\section*{How does threshold variability respond when a nanosheet changes?}

\textbf{Question.} A model InGaAs sheet is 7 nm thick and has a light electron mass. Its thickness varies from device to device with standard deviation $\sigma_t$. Predict how the resulting threshold spread $\sigma_V$ responds to each of these changes, made one at a time from the same starting point:
\begin{enumerate}
\item[A.] The sheet is thinned to 5 nm, with $\sigma_t$ held.
\item[B.] The sheet is thinned to 5 nm, with the ratio $\sigma_t/t$ held.
\item[C.] The mass $m_z$ along the confinement direction is doubled, with the in-plane mass held.
\item[D.] The temperature is raised from 300 K to 400 K.
\item[E.] The sheet density that defines threshold is raised tenfold.
\end{enumerate}

\subsection*{Premises and result}

The sheet is undoped, wide and long, with a gate on each face and a small drain bias. The walls are hard, each sheet has a uniform thickness $t$, and one subband with spin degeneracy two and a single valley holds the electrons. The potential is taken as uniform across the sheet. The masses do not depend on thickness or temperature, and the gate work function and oxide are the same in all devices.

Let $q>0$ be the elementary charge. Energies are measured from the source Fermi level, and the conduction-band edge in the sheet is at $-q\psi$. A hard-wall wave function must fit half a wavelength into $t$, so the subband bottom lies above the band edge by
\begin{equation}
E_1(t)=\frac{\pi^2\hbar^2}{2m_z t^2}.
\end{equation}
With in-plane mass $m_d$, the two-dimensional density of states is $m_d/(\pi\hbar^2)$. Integrating it with the Fermi function gives the sheet density
\begin{equation}
n=\frac{m_d k_BT}{\pi\hbar^2}\,
\ln\!\left[1+\exp\!\left(\frac{q\psi-E_1}{k_BT}\right)\right].
\end{equation}
Threshold is the gate voltage at which $n$ equals a fixed value $n_{\rm th}$. Let $C$ be the sum of the two oxide capacitances per area, and let $V_0$ contain the work-function difference. Charge balance, $qn=C(V_G-V_0-\psi)$, then gives
\begin{equation}
V_{\rm th}=V_0+\frac{qn_{\rm th}}{C}+\frac{E_1(t)}{q}
+\frac{k_BT}{q}\ln\!\left[\exp\!\left(\frac{\pi\hbar^2n_{\rm th}}{m_dk_BT}\right)-1\right].
\end{equation}
Thickness enters through $E_1$ alone. Differentiation yields
\begin{equation}
\frac{dV_{\rm th}}{dt}=-\frac{\pi^2\hbar^2}{q\,m_z t^3}=-\frac{2E_1}{qt}.
\end{equation}
Define the sensitivity $S=|dV_{\rm th}/dt|$. To first order in $\sigma_t/t$,
\begin{equation}
\sigma_V=S\,\sigma_t=\frac{\pi^2\hbar^2}{q\,m_z}\,\frac{\sigma_t}{t^3}.
\end{equation}
The minus sign in the derivative means that a thinner sheet has a higher threshold. The spread $\sigma_V$ is positive.

\subsection*{Prediction by reasoning}

\textbf{A: thinner sheet, same absolute tolerance.} The spread rises for two reasons. The confinement energy grows as $1/t^2$, and the same thickness error is a larger fraction of the sheet. The first effect contributes two powers of the thickness ratio and the second contributes one. The spread is therefore multiplied by the cube of the ratio of old to new thickness.

\textbf{B: thinner sheet, same relative tolerance.} The fractional error no longer grows, so the second effect disappears. The growth of the confinement energy remains. The spread still rises, but by the square of the thickness ratio.

\textbf{C: heavier confinement mass.} Doubling $m_z$ halves $E_1$ at every thickness. The energy difference between a thin and a thick sheet is halved too, and so is the spread. The threshold itself falls, because the subband bottom moves closer to the band edge.

\textbf{D: higher temperature.} For a given position of the Fermi level relative to the subband, a higher temperature gives a larger density. Less gate voltage is needed to reach $n_{\rm th}$, so the threshold falls. This shift is the same for thin and thick sheets and cancels from their difference. The spread does not change.

\textbf{E: higher threshold density.} More charge requires a larger oxide voltage and a higher Fermi level relative to the subband. The threshold rises. Both additions are independent of thickness, so the spread again does not change.

Cases D and E separate two questions that are easily confused: how far the threshold moves, and how strongly it depends on thickness.

\subsection*{Prediction by calculation}

Take an assumed isotropic mass of 0.04 electron masses at the starting point and an assumed $\sigma_t$ of 0.2 nm. The initial threshold density is an assumed 0.001 nm$^{-2}$. Each gate oxide has an assumed thickness of 1 nm and an assumed relative permittivity of 4, so that $C=2\varepsilon_r\varepsilon_0/d_{\rm ox}$. The numbers below belong to this model.

At the starting point $E_1$ is 192 meV. The sensitivity follows as
\begin{equation}
S=\frac{2E_1}{qt},
\end{equation}
which is 54.8 mV/nm. Multiplication by $\sigma_t$ gives a threshold spread of 11.0 mV.

For case A, the multiplier is $(t/t')^3$, where $t'$ is the new thickness. Its value is 2.74. For case B it is $(t/t')^2$, or 1.96. For case C it is $1/2$, and for cases D and E it is 1. The table also lists the shift $\Delta V_{\rm th}$ of the nominal threshold, obtained by subtracting its starting value from its changed value.

Raising the temperature or the threshold density shifts the curve of threshold against thickness without changing its slope, whereas doubling $m_z$ makes it flatter; every curve steepens toward thinner sheets. The threshold is plotted relative to its value at the starting point. Apart from the change named on each curve, both masses are 0.04 electron masses, the temperature is 300 K, $n_{\rm th}$ is 0.001 nm$^{-2}$, and each gate oxide is 1 nm thick with a relative permittivity of 4.

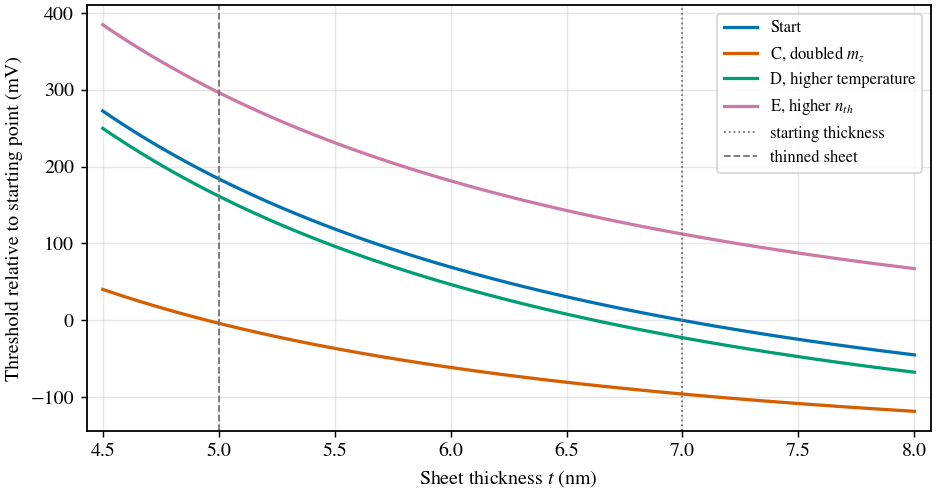

\begin{center}
\begin{tabular}{lrrrr}
\hline
Case & $S$ (mV/nm) & $\sigma_t$ (nm) & $\sigma_V$ (mV) & $\Delta V_{\rm th}$ (mV)\\
\hline
Start & 54.8 & 0.2 & 11.0 & 0\\
A & 150 & 0.2 & 30.1 & $+$184\\
B & 150 & 0.143 & 21.5 & $+$184\\
C & 27.4 & 0.2 & 5.48 & $-$95.9\\
D & 54.8 & 0.2 & 11.0 & $-$22.5\\
E & 54.8 & 0.2 & 11.0 & $+$112\\
\hline
\end{tabular}
\end{center}

The linear spread can be compared with the spread of the full function $E_1(t)/q$. For a Gaussian thickness distribution cut at six standard deviations on each side, the full calculation at the starting point gives 11.0 mV, against 11.0 mV from the linear formula.

\subsection*{Turning the response into a tolerance}

Suppose the thinner sheet must keep the original threshold spread at unchanged $m_z$. Setting $\sigma_t'/t'^3=\sigma_t/t^3$ gives
\begin{equation}
\sigma_t'=\sigma_t\left(\frac{t'}{t}\right)^3.
\end{equation}
The permitted thickness deviation falls from 0.2 nm to 0.0729 nm. Holding the relative tolerance would permit 0.143 nm, which is too large to preserve the spread. The thickness tolerance must shrink with the cube of the sheet thickness.